Iron dissolved in silicon at 750 °C gathers at small internal sites. This model calculation gives the equilibrium sizes with the dissolved iron held at 1.664 times its solubility, so each atom that joins a site gains $\ln 1.664\approx0.51$, in units of $kT$. Against this stand an interface energy $2n^{2/3}$ and a back-stress energy $0.001n^2$, where $n$ is the number of atoms at the site. Both strengths are model choices, not measured values.

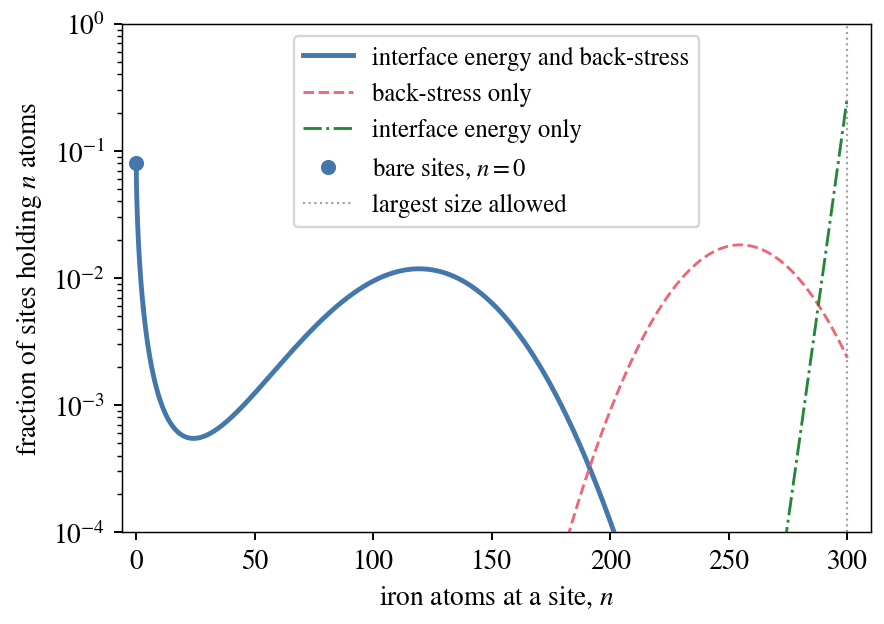

**Examiner:** Why do precipitates stop growing at all?

**Student:** Because of the back-stress. Without it, the green curve climbs right up to the dotted line, and only the imposed size limit stops it.

**Examiner:** And what sets the size at the hump of the solid curve?

**Student:** The back-stress again. By then the interface cost of one more atom has faded away.

**Examiner:** Then removing the interface energy should leave the hump where it is. Compare the dashed curve.

**Student:** Its hump is at more than twice the size. So the interface still matters. One more atom costs $\tfrac43n^{-1/3}$ in interface energy and $0.002n$ in back-stress. At the solid hump, $n\approx120$, that is $0.27+0.24=0.51$. The interface takes more than half of the gain.

**Examiner:** Why is that size stable?

**Student:** With fewer atoms, the gain exceeds the cost and the site tends to fill. With more, the cost wins and it tends to lose atoms.

**Examiner:** Does the solid curve balance anywhere else?

**Student:** At the floor of its valley. If I put that size into the back-stress term, I get only about a tenth of the gain; the interface takes the rest. But there the balance is unstable: one atom more favours growth, one fewer favours shrinking.

**Examiner:** Shrinking to what?

**Student:** To the blue dot. The interface cost is steepest for the first atoms, so it protects bare sites from filling, and the same term keeps the filled ones small.